# The Rydberg constant and the proton radius from the hydrogen 1S–2S interval

## Conventions

An electron of mass $m_e$ is bound to a proton of mass $m_p$. For point charges the potential energy is $-\alpha\hbar c/r$, where $\alpha$ is the fine-structure constant. The reduced mass is $m=m_em_p/(m_e+m_p)$ and the Bohr radius of the atom is $a=\hbar/(mc\alpha)$. Level energies are divided by $h$ and quoted as frequencies, unless they are written as $E$.

The Rydberg constant $R_\infty=m_ec\alpha^2/(2h)$ is a wavenumber. The problems use the Rydberg frequency of the atom,

$$R=\frac{mc^2\alpha^2}{2h}=\frac{m}{m_e}\,cR_\infty . \tag{1}$$

The ratio $m_e/m_p$ is taken as known, so $R$ and $R_\infty$ have the same relative changes. The value of (1) computed from the standard values of the constants serves as a fixed reference, $R_0=$ 3.2881 × 10¹⁵ Hz, while $R$ itself is an unknown.

The proton charge has a spherically symmetric distribution $w(r)$, normalised to one. Its mean square radius is

$$s=r_p^2=\int r^2\,w(r)\,d^3r .$$

All radii, readings and uncertainties below are assumed or made up, and the results that rest on them belong to the model atoms.

## Problem 1. The finite-size shift

Work to first order in the change of the potential and to leading order in the ratio of the proton size to $a$. Show that the extended charge shifts the level $nl$ by $\delta_{l0}\,Cs/n^3$, and find $C$. Evaluate $Cs$ for an assumed radius $r_A=$ 0.84 fm.

**Solution.** First put the whole charge on a shell of radius $b$. By Gauss's law the potential energy is $-\alpha\hbar c/r$ outside the shell and $-\alpha\hbar c/b$ inside. Its difference from the point-charge value vanishes outside and is

$$\delta V_b(r)=\alpha\hbar c\left(\frac1r-\frac1b\right),\qquad r<b .$$

The volume integral of this difference is

$$\int\delta V_b\,d^3r=4\pi\alpha\hbar c\left(\frac{b^2}{2}-\frac{b^2}{3}\right)=\frac{2\pi}{3}\,\alpha\hbar c\,b^2 .$$

A spherical distribution is a superposition of shells, and the potential is linear in the charge. Averaging over $w$ therefore replaces $b^2$ by $s$.

To leading order in the proton size, the probability density $|\psi|^2$ is replaced by its value at the origin wherever $\delta V$ differs from zero. The first-order shift becomes

$$\delta E=\frac{2\pi}{3}\,\alpha\hbar c\,s\,|\psi(0)|^2 .$$

States with $l>0$ vanish at the origin and have no shift at this order. The normalised S states are

$$\psi_{nS}(r)=\frac{e^{-r/(na)}}{\sqrt{\pi n^5a^3}}\;\mathcal L^{(1)}_{n-1}\!\left(\frac{2r}{na}\right),$$

where the associated Laguerre polynomial has the value $\mathcal L^{(1)}_{n-1}(0)=n$. Hence $|\psi_{nS}(0)|^2=1/(\pi n^3a^3)$. With $\alpha\hbar c/a=2hR$ the shift is

$$\frac{\delta E}{h}=\delta_{l0}\,\frac{Cs}{n^3},\qquad C=\frac{2\alpha\hbar c}{3ha^3}=\frac{4R}{3a^2}. \tag{2}$$

The shift is positive, so the extended charge binds the S states less strongly than a point charge.

The reference constants give $C=$ 1.564 MHz/fm². For the assumed radius the expansion parameter is $r_A/a=$ 1.59 × 10⁻⁵, and the 1S level rises by $Cr_A^2=$ **1.10 MHz**.

## Problem 2. What one interval fixes

Take the level model

$$\nu_{nl}=-\frac{R}{n^2}+\delta_{l0}\,\frac{L+Cs}{n^3}+G_{nl}. \tag{3}$$

Here $L/n^3$ is the part of the radiative shift of the S levels that scales as $1/n^3$, with the assumed value $L=$ 8000 MHz. The term $G_{nl}$ collects all other contributions to the level concerned, including fine structure, hyperfine structure and the remaining radiative and recoil terms. It is taken as known without error. The quantities $L$, $C$ and $G_{nl}$ are held fixed when $R$ and $s$ vary. A *reduced frequency* is a level difference from which the difference of the $G$ terms has been subtracted.

(a) Find the reduced 1S–2S frequency $f_1$, and the relation between changes of $R$ and $s$ at fixed $f_1$.

(b) Find the change of $R$ when $r_A$ is replaced by a second assumed radius, $r_B=$ 0.88 fm.

(c) Find how the relation changes if, at fixed $\alpha$ and $G_{nl}$, the coefficient $C$ follows $R$ according to (2) and $L$ is proportional to $R$.

**Solution.** (a) Write $X=L+Cs$. Without the $G$ terms the 1S level lies at $-R+X$ and the 2S level at $-R/4+X/8$. Their difference is

$$f_1=\frac34R-\frac78\,(L+Cs). \tag{4}$$

This is one equation for two unknowns. Its solutions form a straight line in the $(s,R)$ plane,

$$R=\frac43f_1+\frac76\,(L+Cs). \tag{5}$$

At fixed $f_1$ it follows that

$$\boxed{\,dR=\frac76\,C\,d(r_p^2)=\frac73\,C\,r_p\,dr_p\,} \tag{6}$$

The sign can be read from the levels. A larger radius raises 1S eight times as much as 2S and shortens the interval, so $R$ must increase to restore it. Dividing (6) by $R$ and using (2) gives the form for the Rydberg constant,

$$\frac{dR_\infty}{R_\infty}=\frac{14}{9}\,\frac{d(r_p^2)}{a^2}. \tag{7}$$

(b) Equation (5) is linear in $s$, so the first form of (6) also holds for finite changes of $s$. The slope is $7C/6=$ 1.825 MHz/fm², and $r_B^2-r_A^2=$ 0.0688 fm². Thus

$R_B-R_A=$ **125.5 kHz**,

which is a relative change of 3.82 × 10⁻¹¹. Both pairs of values reproduce the same $f_1$, so no improvement in the precision of $f_1$ can distinguish them.

(c) The definitions give $a=\alpha c/(4\pi R)$, and (2) becomes $C=64\pi^2R^3/(3\alpha^2c^2)$. At fixed $\alpha$ we then have $dC=3C\,dR/R$ and, by the premise, $dL=L\,dR/R$. Differentiating (4) at fixed $f_1$ gives

$$0=\left[\frac34-\frac78\,\frac{L+3Cs}{R}\right]dR-\frac78\,C\,ds ,$$

or

$$dR=\frac{7}{6}\,\frac{C\,ds}{1-\varepsilon},\qquad \varepsilon=\frac76\,\frac{L+3Cs}{R}.$$

At the radius $r_A$ the relative change of the slope is $\varepsilon=$ 2.8 × 10⁻⁶. The remaining problems keep $L$ and $C$ independent of $R$.

## Problem 3. A second transition

Within (3), consider a second transition from a level $nS$ to a level $n'l'$.

(a) Find the condition under which it fixes $R$ and $s$ together with $f_1$, and solve for them.

(b) Apply the condition to 1S–3S, 2S–4P and 2S–2P.

(c) Find how an error in $L$ affects the solution.

**Solution.** (a) Define each reduced frequency with its sign, as the second-named level minus the first-named level. Then

$$f_i=u_iR-v_iX,\qquad u_i=\frac1{n^2}-\frac1{n'^2},\qquad v_i=\frac1{n^3}-\frac{\delta_{l'0}}{n'^3}. \tag{8}$$

For 1S–2S the coefficients are $u_1=3/4$ and $v_1=7/8$. Two transitions give the linear system

$$\begin{pmatrix}f_1\\ f_2\end{pmatrix}=\begin{pmatrix}u_1&-v_1\\ u_2&-v_2\end{pmatrix}\begin{pmatrix}R\\ X\end{pmatrix},$$

with determinant

$$\Delta=u_2v_1-u_1v_2 .$$

The solution is unique if and only if $\Delta\neq0$. For $u_2\neq0$ the determinant equals $u_1u_2\,(v_1/u_1-v_2/u_2)$, so the ratio $v_2/u_2$ must differ from $7/6$. In the $(s,R)$ plane each transition defines a line of slope $Cv_i/u_i$, and the condition says that the two lines are not parallel.

The combination $v_1f_2-v_2f_1$ eliminates $X$, and $u_1f_2-u_2f_1$ eliminates $R$. Therefore

$$R=\frac{v_1f_2-v_2f_1}{\Delta},\qquad X=\frac{u_1f_2-u_2f_1}{\Delta},\qquad s=\frac{X-L}{C}. \tag{9}$$

The radius is $r_p=\sqrt s$, provided the readings give $s\ge0$.

(b) The coefficients follow from (8), and the responses to $f_2$ at fixed $f_1$ follow from (9).

| Second transition | $u_2$ | $v_2$ | $\Delta$ | $\partial R/\partial f_2=v_1/\Delta$ | $\partial X/\partial f_2=u_1/\Delta$ |
|---|---|---|---|---|---|
| 1S–3S | $8/9$ | $26/27$ | $1/18$ | $63/4$ | $27/2$ |
| 2S–4P | $3/16$ | $1/8$ | $9/128$ | $112/9$ | $32/3$ |
| 2S–2P | $0$ | $1/8$ | $-3/32$ | $-28/3$ | $-8$ |

All three determinants differ from zero. The 2S–2P interval does not contain $R$ and gives $X=-8f_2$ directly. Of the three transitions, 1S–3S has the smallest $|\Delta|$ and so amplifies an error in $f_2$ the most.

In every row the ratio of the last two columns is $v_1/u_1=7/6$. An error in $f_2$ therefore moves the solution along the line (5).

(c) The expression for $R$ in (9) does not contain $L$. An error $dL$ leaves $R$ unchanged and shifts the squared radius by $ds=-dL/C$. Every frequency of the form (8) contains $L$ and $s$ through the sum $X$, so further transitions of this form cannot separate them.

## Problem 4. The correlation coefficient

Let $f_1$, $f_2$ and $L$ have independent errors with zero mean and standard deviations $\sigma_1$, $\sigma_2$ and $\sigma_L$. Find the variances of $R$ and $s$ and their correlation coefficient. Examine the case $\sigma_1\to0$.

**Solution.** The solution (9) is linear in the inputs. Variances of independent terms add, and the covariance is the sum of the products of corresponding coefficients, each weighted by the variance of its input:

$$\sigma_R^2=\frac{v_2^2\sigma_1^2+v_1^2\sigma_2^2}{\Delta^2},\qquad \sigma_X^2=\frac{u_2^2\sigma_1^2+u_1^2\sigma_2^2}{\Delta^2}, \tag{10}$$

$$\operatorname{cov}(R,X)=\frac{u_2v_2\sigma_1^2+u_1v_1\sigma_2^2}{\Delta^2}.$$

Define $\rho_{RX}=\operatorname{cov}(R,X)/(\sigma_R\sigma_X)$. In the difference $\sigma_R^2\sigma_X^2-\operatorname{cov}(R,X)^2$ the terms in $\sigma_1^4$ and $\sigma_2^4$ cancel. The mixed terms leave $(u_2v_1-u_1v_2)^2\sigma_1^2\sigma_2^2/\Delta^4=\sigma_1^2\sigma_2^2/\Delta^2$, so

$$1-\rho_{RX}^2=\frac{\Delta^2\sigma_1^2\sigma_2^2}{(v_2^2\sigma_1^2+v_1^2\sigma_2^2)(u_2^2\sigma_1^2+u_1^2\sigma_2^2)}. \tag{11}$$

The error of $L$ is independent of the errors of $R$ and $X$, because these come from the two frequencies. From $s=(X-L)/C$ we obtain $\operatorname{cov}(R,s)=\operatorname{cov}(R,X)/C$ and

$$\sigma_s=\frac{\sqrt{\sigma_X^2+\sigma_L^2}}{C},\qquad \rho_{Rs}=\frac{\rho_{RX}}{\sqrt{1+\sigma_L^2/\sigma_X^2}}. \tag{12}$$

To first order in the errors, $dr_p=ds/(2r_p)$. The radius then has the standard deviation $\sigma_s/(2r_p)$ and the same correlation coefficient with $R$ as $s$ has.

As $\sigma_1\to0$ at fixed $\sigma_2>0$, the right side of (11) tends to zero while the covariance stays positive. Hence $\rho_{RX}\to+1$ and $\sigma_R/\sigma_X\to7/6$, whichever second transition with $\Delta\ne0$ is chosen. If in addition $\sigma_L/\sigma_X\to0$, then $\rho_{Rs}\to+1$, and the errors of $R$ and $r_p^2$ are tied together by (6).

## Problem 5. Solving with two electronic transitions

Take 2S–4P as the second transition. Express the readings as offsets $y_i=f_i-u_iR_0$ from the reference, with the made-up values

$y_1=$ −7000.95 MHz and $y_2=$ −1000.124 MHz.

Assume $\sigma_1=$ 10 Hz, $\sigma_2=$ 2 kHz and $\sigma_L=$ 2 kHz. Find $R-R_0$, the radius, their uncertainties and their correlation. Mark the results with the subscript e.

**Solution.** Subtracting $u_iR_0$ from (8) gives $y_i=u_i(R-R_0)-v_iX$. This is the system of Problem 3 with $R-R_0$ in place of $R$. With $\Delta=9/128$, equation (9) reads

$$R_{\mathrm e}-R_0=\frac{112}{9}\,y_2-\frac{16}{9}\,y_1,\qquad X_{\mathrm e}=\frac{32}{3}\,y_2-\frac83\,y_1 .$$

The readings give $X_{\mathrm e}=$ 8001.2107 MHz. Subtracting $L$ leaves $Cs_{\mathrm e}=$ 1.2107 MHz, so $s_{\mathrm e}=$ 0.7741 fm². Equations (10) and (12) give $\sigma_X=$ 21.3 kHz and $\sigma_s=$ 0.0137 fm². The results are

$R_{\mathrm e}-R_0=$ **(145.8 ± 24.9) kHz**,

$r_{\mathrm e}=$ **(0.8799 ± 0.0078) fm**.

Equation (11) gives $1-\rho_{RX}^2=$ 2.9 × 10⁻⁷. With the uncertainty of $L$ included, (12) gives $\rho_{Rs}=$ 0.9956.

The combination $R-\tfrac76X$ equals $\tfrac43f_1$ by (5), so its standard deviation is $\tfrac43\sigma_1=$ 13.3 Hz. The uncertainty of $R$ alone is larger by a factor of 1900. The 1S–2S reading thus fixes the position of the line in the $(X,R)$ plane, and the second reading sets the uncertainty along it.

## Problem 6. The radius from muonic hydrogen

Replace the electron by a model muon of assumed mass $m_\mu=$ 207 $m_e$. Take the shift of Problem 1 as the whole radius dependence of the interval $E_\mu=E(2P)-E(2S)$. Collect all contributions that are independent of the radius in a constant with the assumed value $\Lambda=$ 206 meV, held fixed when $R$ varies.

Use the made-up reading $E_\mu=$ 202.32 meV, and assume a standard deviation $\sigma_\mu=$ 0.003 meV for the difference $\Lambda-E_\mu$. Find the radius and its uncertainty, and compare the sensitivity with that of Problem 5.

**Solution.** The derivation of (2) holds for any lepton mass under the same premises. The muonic atom has the reduced mass $m'=m_\mu m_p/(m_\mu+m_p)$ and the Bohr radius $a'=a\,m/m'$. Since $C$ is proportional to $a^{-3}$,

$$C'=C\left(\frac{m'}{m}\right)^3 .$$

Here $m'/m=$ 186.1 and $a'=$ 284 fm, so $C'/C=$ 6.45 × 10⁶.

The finite size raises 2S by $hC's/8$ and leaves 2P unshifted at this order. Therefore

$$E_\mu=\Lambda-Bs,\qquad B=\frac{hC'}{8},\qquad s_\mu=\frac{\Lambda-E_\mu}{B},\qquad \sigma_{s,\mu}=\frac{\sigma_\mu}{B}. \tag{13}$$

The coefficient is $B=$ 5.213 meV/fm². It gives $s_\mu=$ 0.70590 fm² with $\sigma_{s,\mu}=$ 0.00058 fm², and

$r_\mu=$ **(0.84018 ± 0.00034) fm**.

The expansion parameter of Problem 1 is now $r_\mu/a'=$ 0.0030.

For the comparison, move along the line (5) and follow the second electronic frequency. By (6) and (8),

$$df_2=\left(\frac{u_2v_1}{u_1}-v_2\right)C\,ds=\frac{\Delta}{u_1}\,C\,ds , \tag{14}$$

which is $\tfrac{3}{32}C\,ds$ for 2S–4P. The muonic frequency $E_\mu/h$ changes by $-C'\,ds/8$. The ratio of the two sensitivities has the magnitude $\tfrac43(m'/m)^3=$ 8.60 × 10⁶.

The assumed muonic uncertainty, $\sigma_\mu/h=$ 725 MHz, is larger than $\sigma_2$ by a factor of 3.6 × 10⁵. The gain in sensitivity outweighs this factor, and the uncertainty of $s$ is smaller than in Problem 5 by a factor of 24.

## Problem 7. Hydrogen 1S–2S with the muonic radius

Combine the 1S–2S reading of Problem 5 with the radius of Problem 6. Take the muonic error as independent of the errors of $f_1$, $f_2$ and $L$.

(a) Find the Rydberg frequency, its uncertainty and its correlation with the radius.

(b) Predict the 2S–4P reading and compare it with the made-up value.

(c) Find how far the Rydberg constant moves when the muonic radius replaces the radius of Problem 5.

**Solution.** (a) Equation (13) fixes $s$ without involving $R$, so it defines a line parallel to the $R$ axis. Its intersection with the line (5) is

$$R_\mu-R_0=\frac43\,y_1+\frac76\,(L+Cs_\mu). \tag{15}$$

The three inputs $y_1$, $L$ and $s_\mu$ have independent errors, which gives

$$\sigma_{R,\mu}^2=\left(\frac43\sigma_1\right)^2+\left(\frac76\sigma_L\right)^2+\left(\frac76C\sigma_{s,\mu}\right)^2 . \tag{16}$$

| Source | Term | Contribution to $\sigma_{R,\mu}$ (kHz) |
|---|---|---|
| 1S–2S reading | $\tfrac43\sigma_1$ | 0.0133 |
| Radiative coefficient | $\tfrac76\sigma_L$ | 2.33 |
| Muonic radius | $\tfrac76C\sigma_{s,\mu}$ | 1.05 |

With $Cs_\mu=$ 1.1039 MHz the result is

$R_\mu-R_0=$ **(21.3 ± 2.6) kHz**.

The relative uncertainty of $R$, and hence of $R_\infty$, is 7.8 × 10⁻¹³. It is smaller than in Problem 5 by a factor of 9.7. The largest contribution comes from $L$, which enters (15) although it is absent from the expression for $R$ in (9).

Of the three inputs, $s_\mu$ alone is shared by $R_\mu$ and the radius. The covariance is therefore $\tfrac76C\sigma_{s,\mu}^2$, and the correlation coefficient is

$$\rho_\mu=\frac{7C\sigma_{s,\mu}}{6\,\sigma_{R,\mu}} .$$

Its value is 0.41, below that of Problem 5. The slope (6) is the same in both cases, but the radius now supplies the smaller share of the variance of $R$.

(b) Insert (15) into $y_2=\tfrac3{16}(R-R_0)-\tfrac18(L+Cs)$. This gives

$$y_2^{\mathrm{pred}}=\frac14\,y_1+\frac{3}{32}\,(L+Cs_\mu),$$

with the value -1000.1340 MHz. The residual is $y_2-y_2^{\mathrm{pred}}=$ 10.0 kHz. Its variance is

$$\sigma_{\mathrm{res}}^2=\sigma_2^2+\frac{\sigma_1^2}{16}+\left(\frac{3}{32}\right)^2\left(\sigma_L^2+C^2\sigma_{s,\mu}^2\right),$$

so $\sigma_{\mathrm{res}}=$ 2.01 kHz. The made-up reading lies 5.0 standard deviations above the prediction.

By (14) the residual equals $\tfrac3{32}C(s_{\mathrm e}-s_\mu)$. Lowering $y_2$ by this amount would move the solution of Problem 5 along the line (5) to the muonic solution, removing the differences in radius and in $R$ together.

The mean square radius $s$ is varied in the figure, and each line gives the $R-R_0$ that reproduces one electronic reading, $y_1$ or $y_2$, at fixed $L=$ 8000 MHz. The two lines cross at $s_{\mathrm e}=$ 0.7741 fm² and $R-R_0=$ 145.8 kHz, whereas the muonic value $s_\mu=$ 0.7059 fm² meets the 1S–2S line at 21.3 kHz. At $s_\mu$ the 2S–4P line lies higher by the residual divided by $u_2$, or 53 kHz, so the three readings have no common point.

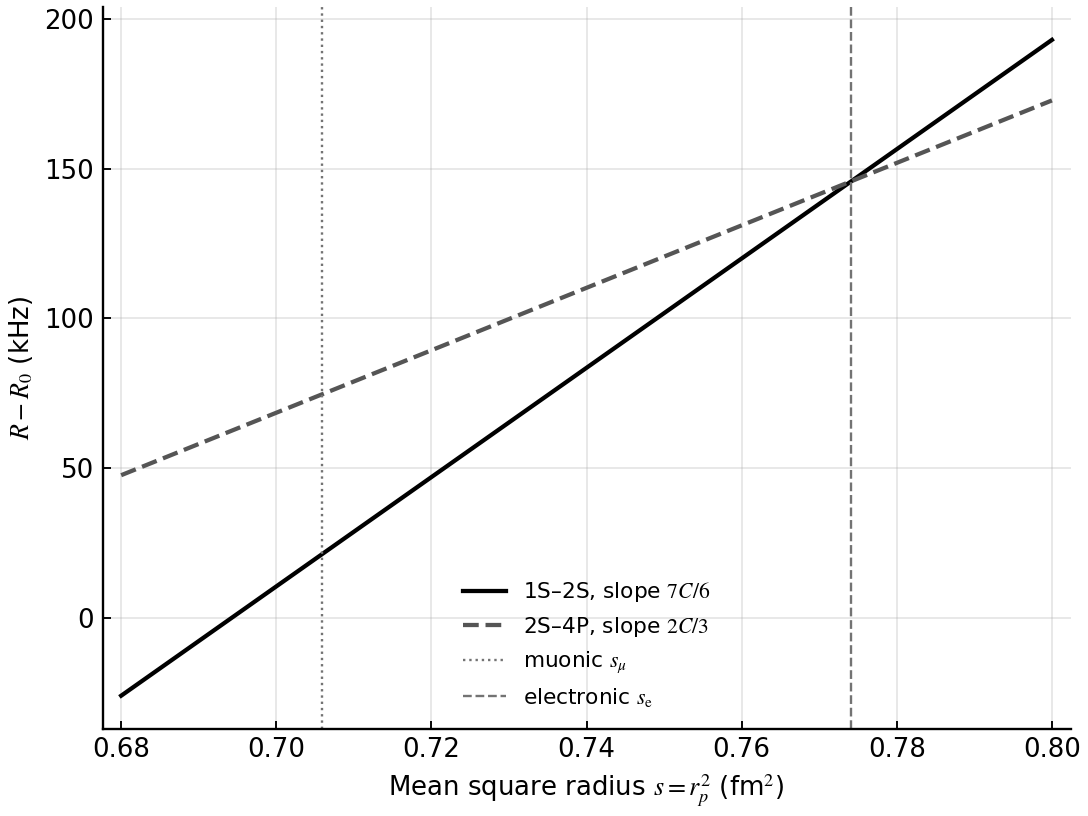

(c) Both solutions satisfy (5) with the same $f_1$ and the same $L$. These two quantities cancel in the difference, which leaves

$$\boxed{\,R_\mu-R_{\mathrm e}=\frac76\,C\left(r_\mu^2-r_{\mathrm e}^2\right)\,}$$

Here $r_\mu^2-r_{\mathrm e}^2=$ −0.0682 fm², so $R_\mu-R_{\mathrm e}=$ -124.5 kHz, in agreement with the difference of the results of part (a) and Problem 5. By (1), the corresponding change of $cR_\infty$ is $m_e/m$ times this value, or -124.6 kHz.

At a fixed 1S–2S frequency, reducing the radius of the model proton from 0.880 fm to the muonic value of 0.840 fm therefore **lowers the Rydberg constant by the fraction 3.79 × 10⁻¹¹**.